# Appendix: Cancellation of a static detuning error by the CORPSE sequence

## Statement and conventions

A model germanium hole qubit has the levels of a spin one-half in a fixed field $B$. Its $g$-factor drifts from $g_0$ to $g_0+\delta g$ and is constant during one gate. The drive has the frequency $g_0\mu_B B/\hbar$. In the frame rotating at this frequency, and in the rotating-wave approximation, the Hamiltonian is

$$
H=\frac{\hbar}{2}\left(s\,\Omega\,\sigma_x+\Delta\,\sigma_z\right),\qquad \Delta=\frac{\delta g\,\mu_B B}{\hbar},\qquad f=\frac{\Delta}{\Omega}.
$$

Here $\Omega>0$ is the Rabi angular frequency, taken as independent of the drift. The drive phase sets $s=+1$ for a rotation about $+x$ and $s=-1$ for one about $-x$. A pulse of nominal angle $\theta_j$ lasts $\theta_j/\Omega$. The target is $U_\theta=e^{-i\theta\sigma_x/2}$ with $0<\theta<2\pi$. Operators of later pulses stand to the left.

**Result.** Let

$$
k=\arcsin\!\left(\tfrac12\sin\tfrac{\theta}{2}\right),
$$

and apply in succession

$$
\theta_1=2\pi+\tfrac{\theta}{2}-k\ \ (+x),\qquad
\theta_2=2\pi-2k\ \ (-x),\qquad
\theta_3=\tfrac{\theta}{2}-k\ \ (+x).
$$

The propagator is then $U=U_\theta+O(f^2)$.

All three durations are positive. Since $0<\sin k\le\tfrac12$, we have $0<k\le\pi/6$, which settles $\theta_1$ and $\theta_2$. For $\theta\le\pi$, $\sin k<\sin(\theta/2)$ gives $k<\theta/2$; for $\theta>\pi$, $\theta/2>\pi/2>k$. Hence $\theta_3>0$. At $f=0$ the net angle is $\theta_1-\theta_2+\theta_3=\theta$, so the sequence produces $U_\theta$.

Both derivations below leave $k$ free at first and find its value from the first-order error.

## First derivation: the error in the frame of the pulses

Let $\varphi(t)$ be the accumulated nominal angle, with $\dot\varphi=s(t)\Omega$ and $\varphi(0)=0$. The error-free propagator is $U_0(t)=e^{-i\varphi\sigma_x/2}$. Because $\sigma_z$ anticommutes with $\sigma_x$,

$$
U_0^\dagger\sigma_zU_0=e^{i\varphi\sigma_x}\sigma_z=\sigma_z\cos\varphi+\sigma_y\sin\varphi .
$$

The Dyson series in the interaction picture, taken to first order in $\Delta$, gives for the total duration $T$

$$
U=U_\theta\left[1-\frac{if}{2}\left(\sigma_z\,\mathrm{Re}\,J+\sigma_y\,\mathrm{Im}\,J\right)\right]+O(f^2),\qquad
J=\Omega\int_0^T e^{i\varphi(t)}\,dt .
$$

The remainder is of order $(\Delta T)^2$, and $\Omega T=\theta_1+\theta_2+\theta_3$ does not depend on $f$.

During the first pulse $\varphi$ rises from $0$ to $\theta_1$. During the second it falls to $\theta_1-\theta_2$, and during the third it rises to $\theta$. Integrating the three pieces,

$$
\begin{aligned}
J&=-i\left[\left(e^{i\theta_1}-1\right)-\left(e^{i(\theta_1-\theta_2)}-e^{i\theta_1}\right)+\left(e^{i\theta}-e^{i(\theta_1-\theta_2)}\right)\right]\\
&=-i\left[2e^{i\theta_1}-2e^{i(\theta_1-\theta_2)}+e^{i\theta}-1\right].
\end{aligned}
$$

Now $e^{i\theta_1}=e^{i(\theta/2-k)}$ and $\theta_1-\theta_2=\theta/2+k$. Taking out $e^{i\theta/2}$,

$$
J=-i\,e^{i\theta/2}\left[-4i\sin k+2i\sin\tfrac{\theta}{2}\right]
=2e^{i\theta/2}\left[\sin\tfrac{\theta}{2}-2\sin k\right].
$$

Both error components vanish when $\sin k=\tfrac12\sin(\theta/2)$, which is the stated choice.

For a single pulse of angle $\theta$ the same integral is $J=2e^{i\theta/2}\sin(\theta/2)$. It is nonzero throughout $0<\theta<2\pi$, so the single pulse has a first-order error.

## Second derivation: composition of tilted rotations

Each pulse has a constant Hamiltonian and is therefore a rotation about a tilted axis. With $\rho=\sqrt{1+f^2}$, the rotation angles are $\rho\theta_j$. The axes are

$$
\mathbf a=\frac{(1,0,f)}{\rho}\ \ \text{(first and third pulse)},\qquad
\mathbf b=\frac{(-1,0,f)}{\rho}\ \ \text{(second pulse)}.
$$

Let $\mathbf e=(-f,0,1)/\rho$, a unit vector perpendicular to $\mathbf a$. Then

$$
\mathbf b=-\cos\eta\,\mathbf a+\sin\eta\,\mathbf e,\qquad
\cos\eta=\frac{1-f^2}{1+f^2},\qquad \sin\eta=\frac{2f}{1+f^2}.
$$

Define $c_2=\cos(\rho\theta_2/2)$, $s_2=\sin(\rho\theta_2/2)$, and

$$
C=\cos\frac{\rho(\theta_1+\theta_3)}{2},\quad S=\sin\frac{\rho(\theta_1+\theta_3)}{2},\quad
C'=\cos\pi\rho,\quad S'=\sin\pi\rho .
$$

The last two belong to the half-difference $\rho(\theta_1-\theta_3)/2=\pi\rho$. The middle pulse is $c_2-is_2\,\mathbf b\cdot\boldsymbol\sigma$. Its parts along $1$ and $\mathbf a\cdot\boldsymbol\sigma$ commute with the outer pulses, whose angles add. Its part along $\mathbf e\cdot\boldsymbol\sigma$ anticommutes with $\mathbf a\cdot\boldsymbol\sigma$, so there the outer angles subtract. With $(\mathbf e\cdot\boldsymbol\sigma)(\mathbf a\cdot\boldsymbol\sigma)=i\sigma_y$ the product becomes

$$
U=q_0-i\left(q_x\sigma_x+q_y\sigma_y+q_z\sigma_z\right),
$$

$$
\begin{aligned}
q_0&=c_2C+s_2S\cos\eta,\\
q_x&=\left[c_2S-s_2C\cos\eta-f s_2C'\sin\eta\right]/\rho,\\
q_y&=s_2S'\sin\eta,\\
q_z&=\left[f\left(c_2S-s_2C\cos\eta\right)+s_2C'\sin\eta\right]/\rho .
\end{aligned}
$$

No expansion in $f$ has been made so far. To first order, $\rho=1$, $\cos\eta=1$, $\sin\eta=2f$, $C'=-1$ and $S'=0$. Also $s_2=\sin(\pi-k)=\sin k$. The addition theorems with $\theta_1+\theta_3-\theta_2=\theta$ give

$$
q_0=\cos\tfrac{\theta}{2},\qquad q_x=\sin\tfrac{\theta}{2},\qquad q_y=0,\qquad
q_z=f\left[\sin\tfrac{\theta}{2}-2\sin k\right].
$$

The linear error is a single $\sigma_z$ term, and it vanishes for $\sin k=\tfrac12\sin(\theta/2)$. This proves the result again.

### The remaining error

The closed form also gives the next order. With the chosen $k$, $q_y$ and $q_z$ are odd in $f$ and have no linear term, so they begin at $f^3$. Using $\rho=1+f^2/2$ and $\cos\eta=1-2f^2$ to second order,

$$
\begin{aligned}
q_0&=\cos\tfrac{\theta}{2}+f^2\left[-\tfrac{\theta}{4}\sin\tfrac{\theta}{2}+2\sin k\,\sin\!\left(\tfrac{\theta}{2}-k\right)\right],\\
q_x&=\sin\tfrac{\theta}{2}+f^2\left[\tfrac{\theta}{4}\cos\tfrac{\theta}{2}+\sin k-2\sin k\,\cos\!\left(\tfrac{\theta}{2}-k\right)\right].
\end{aligned}
$$

Write $U_\theta^\dagger U=v_0-i\,\mathbf v\cdot\boldsymbol\sigma$. Its $x$ component is $v_x=q_x\cos(\theta/2)-q_0\sin(\theta/2)$, hence

$$
v_x=\kappa f^2+O(f^4),\qquad
\kappa=\frac{\theta}{4}+\sin k\left(\cos\frac{\theta}{2}-2\cos k\right).
$$

The second-order error is thus a change $2\kappa f^2$ of the rotation angle about $x$. The infidelity, defined as $\epsilon=1-\tfrac14|\mathrm{tr}(U_\theta^\dagger U)|^2$, equals $|\mathbf v|^2$. Therefore $\epsilon=\kappa^2f^4+O(f^6)$, whereas a single pulse has $\epsilon=f^2\sin^2(\theta/2)$ to leading order.

## A model gate

Take $\theta=\pi$ and a field of 0.1 T. The assumed drift is $\delta g=$ 0.001, and the assumed Rabi period $2\pi/\Omega$ is 50 ns. These values give $f=$ 0.0700. The pulses follow from $k=$ 30 degrees.

| Pulse | Axis | Nominal angle (degrees) | Duration (ns) |
|---|---|---|---|
| First | $+x$ | 420 | 58.3 |
| Second | $-x$ | 300 | 41.7 |
| Third | $+x$ | 60 | 8.33 |

The sequence lasts 108 ns, against 25 ns for the single pulse. The infidelity, computed from the full propagators, is 0.00489 for the single pulse and 1.31 × 10⁻⁶ for the sequence, a reduction by a factor of 3740. The term $\kappa^2f^4$ alone contributes 1.56 × 10⁻⁷; the difference from the full value comes from order $f^6$ and above.

The infidelity $\epsilon$ is plotted against the relative detuning $f$ for the single pulse and for the sequence, both from the full propagators at fixed $\theta=\pi$, together with the term $\kappa^2f^4$ alone. The sequence stays below the single pulse over the whole range shown. Its curve approaches $\kappa^2f^4$ only at the smallest detunings and has already risen well above it at the model gate, $f=$ 0.0700.

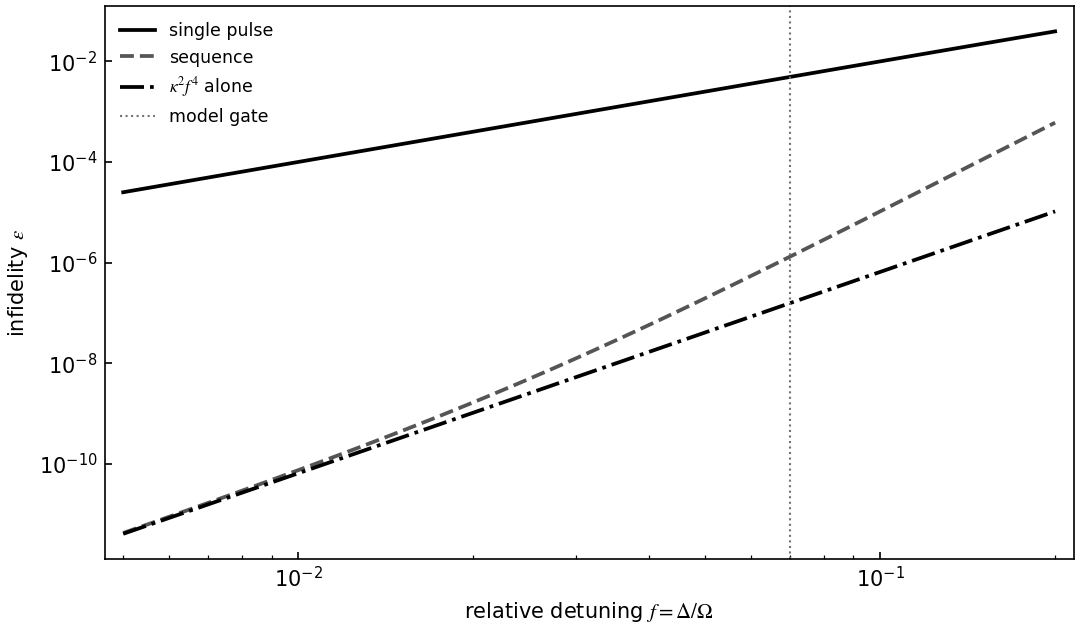

## What each route assumes

Both routes assume a two-level system, the rotating-wave approximation, a common $\Omega$ for the three pulses, instantaneous phase changes and a $\Delta$ that is constant during the sequence.

The first route further assumes that $\Delta T$ is small enough for the Dyson series to be cut after its linear term. It does not need the propagator of a detuned pulse. If $\Delta$ varies during the gate, the linear error is governed by $\int_0^T\Delta(t)e^{i\varphi(t)}dt$. The condition $J=0$ removes the contribution of the time average of $\Delta$ and leaves that of the deviation from this average.

The second route needs a constant Hamiltonian within each pulse, and equal axes for the first and third pulses. It does not need a small $f$ until the components are expanded. In return it gives the propagator at any $f$, and from it the coefficient $\kappa$ of the remaining error.